## Appendix: Depth resolution in the inversion of angle-resolved XPS

### Premises and conventions

A signal from depth $z$ leaves at angle $\theta$ from the surface normal and is attenuated along a straight path, with one attenuation length $\lambda$. Normalised to a uniform half-space of unit concentration, the intensity is

$$I(p)=p\int_0^\infty c(z)\,e^{-pz}\,dz,\qquad p=\frac{1}{\lambda\cos\theta}.$$

The quantity to invert is the Laplace transform $g(p)=I(p)/p$. Profile and noise in $g$ are taken as white in $z$ and $p$, with amplitudes $E$ and $\varepsilon$ per normalised component. Define $R=E/\varepsilon$ as the signal-to-noise ratio. A component with singular value $\sigma$ is retained if $\sigma R\ge 1$.

### Dimensional analysis and spectrum

First let $z$ and $p$ both run from 0 to $\infty$. The change $z\to az$, $p\to p/a$ preserves $pz$, so the transform contains no length. The relative resolution $\Delta z/z$ can then depend on $R$ alone.

Set $c=z^{-1/2}f(\ln z)$, $g=p^{-1/2}h(y)$ and $y=-\ln p$. These substitutions preserve the quadratic norms and give a convolution:

$$h(y)=\int_{-\infty}^{\infty}e^{(x-y)/2}\exp(-e^{x-y})f(x)\,dx.$$

For $f=e^{iwx}$ the result is $\Gamma(\tfrac12+iw)e^{iwy}$. Hence

$$\sigma(w)=|\Gamma(\tfrac12+iw)|=\sqrt{\frac{\pi}{\cosh\pi w}},\qquad \cosh(\pi w_{\max})=\pi R^2.$$

Retaining $|w|\le w_{\max}$ turns a point source in $x=\ln z$ into $\sin(w_{\max}x)/(\pi x)$, with $x$ measured from the source. Taking its first zero as the resolution distance gives depths in geometric series:

$$\frac{z_{n+1}}{z_n}=\rho=e^{\pi/w_{\max}},\qquad \frac{\Delta z}{z}=\rho-1.$$

The gap to the next deeper point is proportional to depth.

### Regimes of the signal-to-noise ratio

**Low ratio.** No component passes for $R<1/\sqrt\pi$. Just above this threshold, with $y_0=\pi R^2-1\ll1$,

$$\ln\rho=\frac{\pi^2}{\sqrt{2y_0}}\left(1+\frac{y_0}{12}+\dots\right),$$

so $\rho$ diverges at threshold. The condition $y_0=1$ places the end of this regime at $R=\sqrt{2/\pi}$.

**High ratio.** With $L=\ln(2\pi R^2)$,

$$\pi w_{\max}=L-\frac{1}{4\pi^2R^4}+\dots,\qquad \ln\rho=\frac{\pi^2}{L}\left(1+\frac{1}{4\pi^2R^4L}+\dots\right).$$

For $L\gg\pi^2$, $\Delta z/z=\ln\rho+\tfrac12(\ln\rho)^2+\dots$, so resolution improves logarithmically with $R$. The crossover $\ln\rho=1$ lies at $R=\sqrt{\cosh(\pi^2)/\pi}$, which is 55.5.

The expansions of $\ln\rho$ near threshold and at high ratio are compared through their leading terms with the full result, plotted against $y_0=\pi R^2-1$ for unlimited $z$ and $p$. Both leading terms lie below the full curve, which follows the first at small $y_0$ and the second at large $y_0$, changing over around $y_0=1$. Beyond this the curve falls only slowly, and it reaches $\ln\rho=1$ at $y_0=$ 9670.

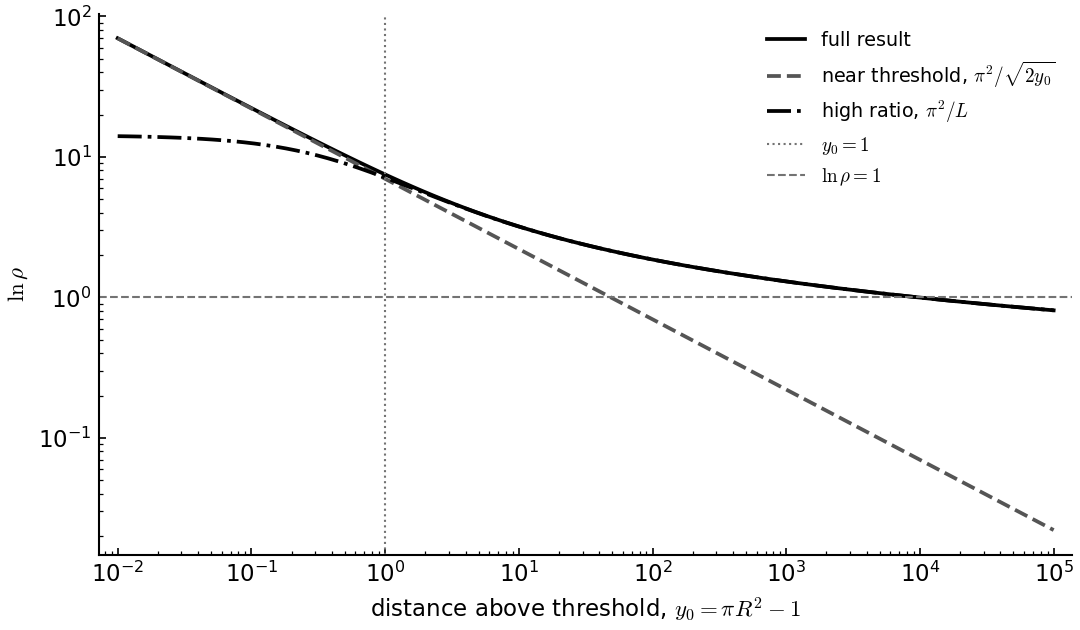

### Finite film and finite angular range

Now restrict $z$ to $0\le z\le d$ and $p$ to a window of width $\Delta p$ centred on $p_0$. The squared singular values are the eigenvalues of

$$K(p,p')=\frac{1-e^{-(p+p')d}}{p+p'}$$

on that window. They depend on $d/\lambda$ and the range of $\cos\theta$.

For a narrow window, write $p=p_0+s$ and expand $e^{-pz}=e^{-p_0z}(1-sz+\dots)$. The first two depth functions are, to leading order, $e^{-p_0z}$ and $(z-\bar z)e^{-p_0z}$, where $\bar z$ is the mean under the weight $e^{-2p_0z}$. Their singular values are

$$\sigma_1\simeq\sqrt{A\,\Delta p},\qquad \frac{\sigma_2}{\sigma_1}\simeq\frac{\Delta p\,s_z}{\sqrt{12}},$$

$$A=\frac{1-e^{-2p_0d}}{2p_0},\qquad s_z^2=\frac{1}{4p_0^2}-\frac{d^2}{4\sinh^2(p_0d)}.$$

| Film | $s_z$ with leading correction |
|---|---|
| $p_0d\ll1$ | $\dfrac{d}{\sqrt{12}}\left[1-\dfrac{(p_0d)^2}{10}\right]$ |
| $p_0d\gg1$ | $\dfrac{1}{2p_0}\left[1-2(p_0d)^2e^{-2p_0d}\right]$ |

The leading terms meet at $d=\sqrt3/p_0$. Setting $\sigma_2R=1$ gives the window width at which the second component appears, to leading order and at fixed $p_0$:

$$\Delta p_c=\left(\frac{12}{A\,s_z^2R^2}\right)^{1/3}.$$

### Nitrogen in a silicon oxynitride film

Consider a nitrogen profile in a film of thickness 2 nm at 1 percent noise, defined by $\varepsilon/E$, so $R=$ 100.

For unlimited $p$, $w_{\max}=$ 3.52 and $\rho=$ 2.44. A series anchored at the lower interface has its next two shallower points at 0.819 nm and 0.335 nm. Tenfold larger $R$ reduces $\rho$ to 1.88. If the same noise percentage refers instead to the strongest data amplitude, $\sqrt\pi E$, the cutoff is $\cosh(\pi w_{\max})=(1/\text{noise fraction})^2$ and $\rho=$ 2.71.

For a finite measurement, take an assumed $\lambda=$ 3 nm and an assumed range of $\cos\theta$ from 1 down to 0.5. The window then spans a factor 2.00 in $p$, less than one step $\rho$. Here $p_0=$ 0.500 nm⁻¹, and the thin-to-thick crossover is at 3.46 nm, above the film thickness.

| Component | $\sigma$ from $K$ | $R$ required |
|---|---|---|
| 1 | 0.540 | 1.85 |
| 2 | 0.0272 | 36.7 |
| 3 | 6.10 × 10⁻⁴ | 1640 |

The narrow-window formulas give $\sigma_1\simeq$ 0.537 and $\sigma_2\simeq$ 0.0271. The corresponding $\Delta p_c$ is 0.171 nm⁻¹, below the model's window width of 0.333 nm⁻¹.

Two components pass the noise criterion and the third does not. In the narrow-window description, the model measurement determines a weighted nitrogen amount and a weighted first moment about $\bar z$; a third independent profile parameter requires the larger $R$ in the last row.